# Appendix: Orthogonal operators and parameter independence

A shell $l$ has $M=4l+2$ spin-orbitals, and the configuration $l^n$ has $\binom{M}{n}$ states. The trace over all these states, magnetic substates included, is written $\mathrm{Tr}_n$, and the index is dropped when $n$ is fixed. Angular momenta are in units of $\hbar$ and energies are given as wavenumbers. A binomial coefficient whose lower index is negative or exceeds the upper one is zero.

The effective Hamiltonian $H$ acts within $l^n$, is Hermitian and commutes with the total angular momentum $\mathbf J$. It is represented by linearly independent, dimensionless operators $X_i$ with the same properties, multiplied by real parameters $p_i$. A level $a$ has the weight $g_a=2J_a+1$. The Gram matrix of the operators is $G_{ij}=\mathrm{Tr}(X_iX_j)$, with diagonal elements $G_i=G_{ii}$. The set is called orthogonal if $G_{ij}=0$ for $i\ne j$.

## Problem 1. Parameters as projections

Find the parameters that minimise $D=\mathrm{Tr}\,(H-\sum_ip_iX_i)^2$. Under what condition are they unchanged when a further operator $X_m$ joins the set?

**Solution.** On Hermitian operators, $\mathrm{Tr}(XY)$ is a real, symmetric, positive definite scalar product. Hence $G$ is positive definite, and $D$ has a single minimum, given by

$$\sum_jG_{ij}\,p_j=\mathrm{Tr}(HX_i).\tag{1}$$

When $X_m$ is added, each of the old equations gains a term $G_{im}p_m$ on the left and keeps its right side. Subtracting the old equations from the new ones gives the changes $\delta p_j$ of the old parameters:

$$\sum_jG_{ij}\,\delta p_j=-G_{im}\,p_m .\tag{2}$$

Here $i$ and $j$ run over the old set. Since $G$ is invertible, the old parameters are unchanged for every $H$ precisely when $G_{im}=0$ for all old $i$. For an orthogonal set, Eq. (1) separates:

$$p_i=\frac{\mathrm{Tr}(HX_i)}{\mathrm{Tr}(X_i^2)},\qquad D_{\min}=\mathrm{Tr}\,H^2-\sum_iG_i\,p_i^2 .\tag{3}$$

Each parameter is then fixed by $H$ and its own operator, and each added operator lowers $D_{\min}$ by $G_ip_i^2$. If the identity belongs to the set, the other operators are traceless, and the parameter of the identity is the average energy $E_{\rm av}$ of the configuration.

## Problem 2. The normal matrix of a level fit

Level energies $\varepsilon_a$ are fitted by the eigenvalues $E_a$ of $\sum_ip_iX_i$, by minimising $\chi^2=\sum_ag_a(\varepsilon_a-E_a)^2$. Suppose that the sum contains every level of $l^n$ and that no two levels of equal $J$ are degenerate. Relate the normal matrix of this fit to $G$.

**Solution.** By the Hellmann–Feynman theorem, $\partial E_a/\partial p_i=(X_i)_{aa}$, the expectation value in the current eigenstate. Linearising $E_a$ in corrections $\Delta p_j$ gives the normal equations

$$\sum_jN_{ij}\,\Delta p_j=\sum_ag_a(\varepsilon_a-E_a)(X_i)_{aa},\qquad N_{ij}=\sum_ag_a(X_i)_{aa}(X_j)_{aa}.\tag{4}$$

Each $X_i$ is diagonal in $J$ and in the magnetic quantum number, and its elements do not depend on the latter. In the eigenbasis, therefore, $G_{ij}=\sum_{a,b}g_a(X_i)_{ab}(X_j)_{ba}$, with $J_b=J_a$. The terms with $b=a$ make up $N_{ij}$, so that

$$N_{ij}=G_{ij}-\sum_a\sum_{b\ne a}g_a\,(X_i)_{ab}(X_j)_{ba}.\tag{5}$$

If the off-diagonal elements of $X_i$ and $X_j$ are of first order in a small mixing amplitude, $N_{ij}-G_{ij}$ is of second order in it.

If all the $X_i$ commute, they have a common eigenbasis that does not depend on the parameters. Call their eigenvalues $x_{ia}$. Then $N=G$, the energies $E_a=\sum_ip_ix_{ia}$ are linear in the parameters, and an orthogonal set gives

$$p_i^{\rm fit}=\frac1{G_i}\sum_ag_a\,\varepsilon_a\,x_{ia}.\tag{6}$$

This value does not depend on which other members of the set are fitted. It coincides with Eq. (3) when the $\varepsilon_a$ are the eigenvalues of an $H$ that is diagonal in the same basis.

The argument uses both the weights $2J+1$ and the completeness of the level set. If one level $a$ is omitted, the normal matrix of commuting operators becomes $G_{ij}-g_ax_{ia}x_{ja}$.

## Problem 3. Orthogonality from symmetry labels

A compact group acts on a space of states by unitary operators $U$. Let $X$ and $Y$ be components of tensor operators that belong to inequivalent irreducible representations. Show that $\mathrm{Tr}(X^\dagger Y)=0$ on that space. Apply this (a) to groups that conserve the electron number and (b) to quasispin.

**Solution.** The map $X\mapsto UXU^\dagger$ preserves $\mathrm{Tr}(X^\dagger Y)$, so it is a unitary representation on the space of operators. By Schur's lemma, subspaces that carry inequivalent irreducible representations are orthogonal. This proves the statement.

(a) The unitary transformations of the $M$ spin-orbitals map each $l^n$ onto itself. So do their subgroups, among them $Sp(4l+2)$, $SO(2l+1)$ and the separate spin and orbital rotations. Operators with different labels under any one of these groups are thus orthogonal for every $n$. For example, the spin–orbit operator

$$V=\sum_{k=1}^n\mathbf l_k\cdot\mathbf s_k$$

has spin rank 1 and is orthogonal to every spin scalar in every $l^n$.

(b) With creation operators $a^\dagger_{m\sigma}$ and the number operator $\hat n$, the quasispin generators are

$$Q_+=\sum_{m=-l}^{l}(-1)^{l-m}a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow},\qquad Q_-=Q_+^\dagger,\qquad Q_z=\tfrac12\left(\hat n-\tfrac M2\right).$$

The operators $Q_\pm$ change $n$ by two, so the theorem is applied to the direct sum of all configurations of the shell. For different quasispin ranks it gives $\sum_n\mathrm{Tr}_n(X^\dagger Y)=0$.

The separate terms of this sum need not vanish. The identity and $Q_z$ have ranks 0 and 1, and their scalar product in $l^n$ is $\frac12(n-\frac M2)\binom Mn$. This is nonzero away from the half-filled shell, and it cancels between $n$ and $M-n$.

## Problem 4. From two electrons to $n$ electrons

Let $l\ge1$, and let $X$ and $Y$ be two-body operators that are scalars under both spin and orbital rotations and are traceless in $l^2$. Show that

$$\mathrm{Tr}_nX=0,\qquad \mathrm{Tr}_n(XY)=\binom{M-4}{n-2}\,\mathrm{Tr}_2(XY).\tag{7}$$

**Solution.** Let $x_{rs,tu}$ and $y_{rs,tu}$ be the matrix elements between two-electron determinants, antisymmetric in each pair of spin-orbital indices. Every pair occurs in $\binom{M-2}{n-2}$ determinants of $l^n$, so $\mathrm{Tr}_nX=\binom{M-2}{n-2}\mathrm{Tr}_2X=0$.

The contraction $\sum_kx_{rk,sk}$ is a one-electron matrix that commutes with spin and orbital rotations. By Schur's lemma it is a multiple of the unit matrix. Its trace is $2\,\mathrm{Tr}_2X=0$, and the same holds for $Y$. Hence

$$\sum_kx_{rk,sk}=\sum_ky_{rk,sk}=0.\tag{8}$$

Now write $\mathrm{Tr}_n(XY)=\sum_{I,K}X_{IK}Y_{KI}$ over determinants $I$ and $K$, and use the Slater–Condon rules. The signs from reordering the orbitals cancel between the two factors. Three classes of terms contribute.

*Two orbitals differ.* Each product $x_{rs,tu}\,y_{tu,rs}$ occurs once for every choice of $n-2$ spectators among the remaining $M-4$ orbitals. This gives the factor $\binom{M-4}{n-2}$.

*One orbital differs.* Let $I$ contain $r$ and $K$ contain $s$, and put $\xi_k=x_{rk,sk}$ and $\eta_k=y_{sk,rk}$. The $n-1$ shared orbitals are chosen from $M-2$. A product $\xi_k\eta_k$ occurs $\binom{M-3}{n-2}$ times, and a product $\xi_k\eta_{k'}$ with $k'\ne k$ occurs $\binom{M-4}{n-3}$ times. By Eq. (8), the products of the second kind add up to $-\sum_k\xi_k\eta_k$. Pascal's rule then gives the factor of $\sum_k\xi_k\eta_k$:

$$\binom{M-3}{n-2}-\binom{M-4}{n-3}=\binom{M-4}{n-2}.$$

*No orbital differs.* Let $\Sigma_0$, $\Sigma_1$ and $\Sigma_2$ be the sums of $x_{rs,rs}\,y_{tu,tu}$ over pairs that coincide, share one orbital and are disjoint, respectively. Equation (8), applied once to $r$ and once to $s$, gives $\Sigma_1=-2\Sigma_0$. The three sums add up to $\mathrm{Tr}_2X\,\mathrm{Tr}_2Y=0$, so $\Sigma_2=\Sigma_0$. The factor of $\Sigma_0$ is therefore

$$\binom{M-2}{n-2}-2\binom{M-3}{n-3}+\binom{M-4}{n-4}=\binom{M-4}{n-2}.$$

All three classes equal their values for $n=2$ multiplied by the same factor, which proves Eq. (7). Operators of this kind that are orthogonal in $l^2$ are thus orthogonal for every $n$, whether or not their symmetry labels differ.

## Problem 5. An orthogonal set for $d^2$

Take the spin-free Hamiltonian

$$H_0=A+Bf_B+Cf_C+\beta P+\alpha\mathbf L^2.\tag{9}$$

The first three terms are the Coulomb interaction, with Racah parameters defined through the Slater integrals by $F^0=A+\frac75C$, $F^2=49B+7C$ and $F^4=\frac{63}5C$. The pairing operator $P=Q_+Q_-$ and $\mathbf L^2$ are effective operators, which stand for the interaction with other configurations. Orthogonalise the five operators and relate the new parameters to the old ones.

**Solution.** The terms of $d^2$ are ${}^1S$, ${}^3P$, ${}^1D$, ${}^3F$ and ${}^1G$. Each occurs once, so an operator that is a scalar in spin and in orbit is specified by five eigenvalues, and all such operators commute. In a trace, a term has the weight $(2S+1)(2L+1)$.

The Coulomb energy of a term is

$$25\,(-1)^L\sum_{k=0,2,4}F^k\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}^2\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix},$$

from which $f_B$ and $f_C$ follow. The operator $P$ has the eigenvalue $2l+1=5$ on the ${}^1S$ state, which $Q_+$ creates from the empty shell, and it vanishes on the other terms. These eigenvalues fill the left part of the table.

| Term | Weight | $f_B$ | $f_C$ | $P$ | $\mathbf L^2$ | $o_2$ | $o_2'$ | $e_\beta$ | $e_\alpha$ |
|---|---|---|---|---|---|---|---|---|---|
| ${}^1S$ | 1 | 14 | 7 | 5 | 0 | 56 | 0 | 12 | 0 |
| ${}^3P$ | 9 | 7 | 0 | 0 | 2 | −7 | 21 | 1 | −7 |
| ${}^1D$ | 5 | −3 | 2 | 0 | 6 | 11 | −9 | −3 | −27 |
| ${}^3F$ | 21 | −8 | 0 | 0 | 12 | −7 | −9 | 1 | 3 |
| ${}^1G$ | 9 | 4 | 2 | 0 | 20 | 11 | 5 | −3 | 15 |

Apply the Gram–Schmidt procedure in the order $1,f_C,f_B,P,\mathbf L^2$. From each operator, subtract its projections (3) on the new operators already found, and scale the remainder to integer eigenvalues. The result is

$$\begin{aligned}
f_C&=\tfrac79+\tfrac19o_2,\\
f_B&=-\tfrac{14}9+\tfrac5{18}o_2+\tfrac12o_2',\\
P&=\tfrac19+\tfrac2{45}o_2+\tfrac15e_\beta,\\
\mathbf L^2&=\tfrac{32}3+\tfrac1{15}o_2-\tfrac15o_2'-\tfrac65e_\beta+\tfrac25e_\alpha .
\end{aligned}\tag{10}$$

The right part of the table lists the new operators and fixes the signs and normalisations used here. Their Gram matrix is diagonal. Its elements $G_i$ are 45 for the identity, 6300 for each of $o_2$, $o_2'$ and $e_\alpha$, and 300 for $e_\beta$.

Inserting Eq. (10) into Eq. (9) gives

$$H_0=E_{\rm av}+O_2\,o_2+O_2'\,o_2'+E_\beta\,e_\beta+E_\alpha\,e_\alpha,$$

with

$$\begin{aligned}
E_{\rm av}&=A-\tfrac{14}9B+\tfrac79C+\tfrac19\beta+\tfrac{32}3\alpha,\\
O_2&=\tfrac5{18}B+\tfrac19C+\tfrac2{45}\beta+\tfrac1{15}\alpha,\\
O_2'&=\tfrac12B-\tfrac15\alpha,\qquad E_\beta=\tfrac15(\beta-6\alpha),\qquad E_\alpha=\tfrac25\alpha .
\end{aligned}\tag{11}$$

The inverse relations are

$$\begin{aligned}
B&=2O_2'+E_\alpha,&C&=9O_2-5O_2'-2E_\beta-10E_\alpha,\\
\beta&=5E_\beta+15E_\alpha,&\alpha&=\tfrac52E_\alpha .
\end{aligned}\tag{12}$$

Five independent operators on five terms span all spin and orbital scalars of $d^2$. In $d^n$, define $o_2$, $o_2'$, $e_\beta$ and $e_\alpha$ as the two-body operators with the tabulated pair eigenvalues. By Eq. (7) they remain traceless and orthogonal, and their $G_i$ are multiplied by $\binom6{n-2}$.

## Problem 6. Spin–orbit mixing in $d^2$

Let $H=H_0+\zeta V$. Suppose that the term energies $T_L$ of $H_0$ are distinct and that $\zeta$ is small compared with their separations. Find the normal matrix at leading order. Find also the error in the parameters when the eigenvalues of $H$ are fitted without $V$.

**Solution.** The diagonal elements of $V$ vanish in the singlets. Within a triplet each spin acts as $\mathbf S/2$, so $V$ acts as $\mathbf L\cdot\mathbf S/2$ and

$$V_{aa}=\tfrac14\,[J(J+1)-L(L+1)-2].$$

In this solution, elements of $V$ refer to the $LS$ basis. The weighted sum $\sum g_aV_{aa}$ vanishes within each term, and $\sum_ag_aV_{aa}^2=45$ over the nine levels.

Since $V$ has orbital rank 1 and conserves $J$, it links four pairs of levels: ${}^1S_0$–${}^3P_0$, ${}^3P_2$–${}^1D_2$, ${}^1D_2$–${}^3F_2$ and ${}^3F_4$–${}^1G_4$. The phases can be chosen to make these elements real. Their squares follow from the eigenvalues of $V$, which is diagonal in $jj$ coupling.

For one electron, $\mathbf l\cdot\mathbf s$ is $1$ for $j=\frac52$ and $-\frac32$ for $j=\frac32$. The eigenvalues of $V$ are therefore $2$ for $J=0,2,4$, then $-\frac12$ for $J=1,2,3,4$, and $-3$ for $J=0,2$. The determinants of the blocks $J=0$ and $J=4$ give $V_{SP}^2=6$ and $V_{FG}^2=1$. For $J=2$, the trace of the square and the determinant give

$$\tfrac{17}4+2\,(V_{PD}^2+V_{DF}^2)=\tfrac{53}4,\qquad 2V_{PD}^2-\tfrac12V_{DF}^2=3,$$

so that $V_{PD}^2=\frac{21}{10}$ and $V_{DF}^2=\frac{12}5$. Let $w_L$ be the value of $g_aV_{ab}^2$ for the link between the terms $L$ and $L+1$. Then

$$(w_0,w_1,w_2,w_3)=\left(6,\tfrac{21}2,12,9\right),$$

and $\mathrm{Tr}\,V^2=45+2\sum_Lw_L$, which equals 120.

Label each level by its $LS$ limit, and let $T_a$ be the energy of its term. Second-order perturbation theory gives

$$E_a=T_a+\zeta V_{aa}+\zeta^2\sum_{b\ne a}\frac{V_{ab}^2}{T_a-T_b}+O(\zeta^3).\tag{13}$$

For the five spin-free operators it follows that $\partial E_a/\partial p_i=x_{ia}+O(\zeta^2)$, while

$$\frac{\partial E_a}{\partial\zeta}=V_{aa}+2\zeta\sum_{b\ne a}\frac{V_{ab}^2}{T_a-T_b}+O(\zeta^2).$$

Multiply the last equation by $g_ax_{ia}$ and sum over the levels. The term in $V_{aa}$ drops out, because $x_{ia}$ has one value $x_{i,L}$ throughout a term. In the second term, the two ends of each link combine, and the sum becomes $2\zeta s_i$ with

$$s_i=\sum_{L=0}^3w_L\,\frac{x_{i,L+1}-x_{i,L}}{T_{L+1}-T_L}.\tag{14}$$

The normal matrix (4) is thus

$$N_{ij}=G_i\,\delta_{ij}+O(\zeta^2),\qquad N_{i\zeta}=2\zeta s_i+O(\zeta^2),\qquad N_{\zeta\zeta}=45+O(\zeta).\tag{15}$$

It is diagonal at leading order. At that order $N_{\zeta\zeta}$ falls short of $\mathrm{Tr}\,V^2$ by $2\sum_Lw_L$, which is the off-diagonal sum in Eq. (5).

A fit without $V$ obeys Eq. (6). Inserting the energies (13) for $\varepsilon_a$ leads to the same sum over links:

$$p_i^{\rm fit}-p_i=\frac{\zeta^2s_i}{G_i}+O(\zeta^3).\tag{16}$$

The projections (3) do not depend on $\zeta$, since $V$ is orthogonal to the spin scalars by Problem 3. The parameters fitted to the levels differ from these projections at second order in $\zeta$.

## Problem 7. Application to Ti III $3d^2$

Model the $3d^2$ configuration of Ti III by $H=H_0+\zeta V$, with the assumed parameters $B$ = 700 cm⁻¹, $C$ = 2600 cm⁻¹, $\alpha$ = 40 cm⁻¹, $\beta$ = −400 cm⁻¹ and $\zeta$ = 120 cm⁻¹. All numbers below belong to this model. Choose $A$ so that $E_{\rm av}=0$.

(a) Fit the nine levels with four growing sets of operators. Fit I uses $1$, $o_2$ and $o_2'$; fit II adds $e_\beta$; fit III adds $e_\alpha$; fit IV adds $V$. Compare with the fits that start from $1$, $f_B$ and $f_C$ and add $P$, $\mathbf L^2$ and $V$ in turn.

(b) Compare the effect of adding $V$ with Eq. (16).

(c) Find what happens when the ${}^1S_0$ level is omitted.

**Solution.** (a) Diagonalising $H$ with the elements of Problems 5 and 6 gives the levels to be fitted.

| Level | $g_a$ | $\varepsilon_a$ (cm⁻¹) |
|---|---|---|
| ${}^3F_2$ | 5 | -6679.5 |
| ${}^3F_3$ | 7 | -6495.6 |
| ${}^3F_4$ | 9 | -6256.6 |
| ${}^1D_2$ | 5 | 2010.8 |
| ${}^3P_0$ | 1 | 3540.4 |
| ${}^3P_1$ | 3 | 3604.4 |
| ${}^3P_2$ | 5 | 3742.1 |
| ${}^1G_4$ | 9 | 7485.5 |
| ${}^1S_0$ | 1 | 24688.5 |

Fits I to III are linear and are solved by Eq. (6). Fit IV reaches $\chi^2=0$ at the parameters of the model, which are given by Eq. (11) or, equally, by the traces (3).

By Eq. (10), the two families of operators span the same space at each stage, so they give the same fitted energies. The parameters $B$, $C$, $\beta$ and $\alpha$ follow from Eq. (12), with the omitted parameters set to zero. All entries in the next table are in cm⁻¹, and a dash marks an omitted operator.

| Quantity | Fit I | Fit II | Fit III | Fit IV |
|---|---|---|---|---|
| $O_2$ | 468.09 | 468.09 | 468.09 | 468.22 |
| $O_2'$ | 342.43 | 342.43 | 342.43 | 342.00 |
| $E_\beta$ | – | -127.06 | -127.06 | -128.00 |
| $E_\alpha$ | – | – | 16.21 | 16.00 |
| $\zeta$ | – | – | – | 120.0 |
| $B$ | 684.9 | 684.9 | 701.1 | 700.0 |
| $C$ | 2500.7 | 2754.8 | 2592.8 | 2600.0 |
| $\beta$ | – | -635.3 | -392.2 | -400.0 |
| $\alpha$ | – | – | 40.5 | 40.0 |
| $\sqrt{\chi^2/45}$ | 399.0 | 227.1 | 121.7 | 0 |

Through fits I to III, each orthogonal parameter keeps the value with which it entered, and each added operator lowers $\chi^2$ by $G_i(p_i^{\rm fit})^2$.

The parameters of the non-orthogonal family move as Eq. (2) requires. Adding $P$ changes $C$ by $-2E_\beta$, which is 254.1 cm⁻¹. Adding $\mathbf L^2$ then changes $B$ by $E_\alpha$, $C$ by $-10E_\alpha$ and $\beta$ by $15E_\alpha$. These three changes are 16.2, -162.1 and 243.1 cm⁻¹.

(b) The next table sets the difference between fits III and IV beside the second-order term of Eq. (16). Its last column is the normalised element $N_{i\zeta}/\sqrt{N_{ii}N_{\zeta\zeta}}$, evaluated to first order in $\zeta$ from Eq. (15).

| Parameter | Fit III minus fit IV (cm⁻¹) | $\zeta^2s_i/G_i$ (cm⁻¹) | $2\zeta s_i/\sqrt{45\,G_i}$ |
|---|---|---|---|
| $O_2$ | -0.127 | -0.137 | -0.027 |
| $O_2'$ | 0.427 | 0.446 | 0.088 |
| $E_\beta$ | 0.935 | 0.984 | 0.042 |
| $E_\alpha$ | 0.208 | 0.218 | 0.043 |

The two energy columns differ by the terms of third and higher order in Eq. (16).

The comparison with Eq. (16) can be extended to other values of $\zeta$: the figure shows fit III minus fit IV for the two most affected parameters, $E_\beta$ and $O_2'$, together with $\zeta^2s_i/G_i$, at the model values of $B$, $C$, $\alpha$ and $\beta$. Both errors start quadratically and are still close to the second-order term at $\zeta$ = 120 cm⁻¹. At larger $\zeta$ that term increasingly overestimates them.

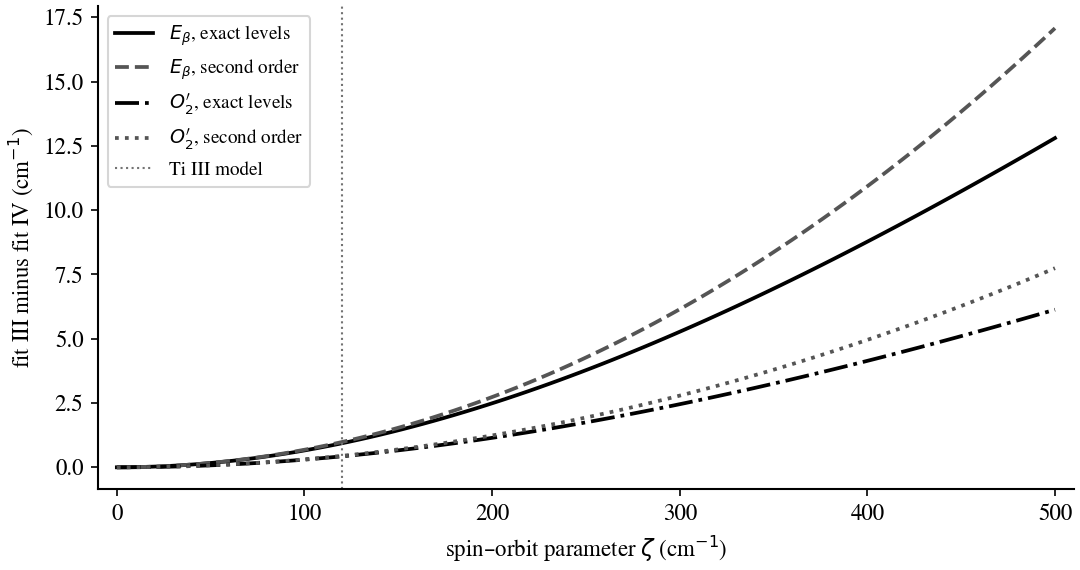

(c) Without ${}^1S_0$, the normal matrix of the spin-free operators is $G_{ij}-x_{i,0}\,x_{j,0}$, where the index 0 stands for $L=0$. The normalised element between $o_2$ and $e_\beta$ changes from zero to -0.957. Moreover, $P$ vanishes on the eight remaining levels, so the third line of Eq. (10) becomes a linear relation among $1$, $o_2$ and $e_\beta$. The normal matrices of fits II and III are then singular, and these fits cannot separate $E_{\rm av}$, $O_2$ and $E_\beta$.

With all nine levels and the weights $2J+1$, each of $O_2$, $O_2'$, $E_\alpha$ and $E_\beta$ in a spin-free fit is independent of which of the other three are included. It equals the projection $\mathrm{Tr}(HX_i)/\mathrm{Tr}(X_i^2)$ up to the spin–orbit correction (16), which is of second order in $\zeta$ and is removed by adding $V$ to the full set.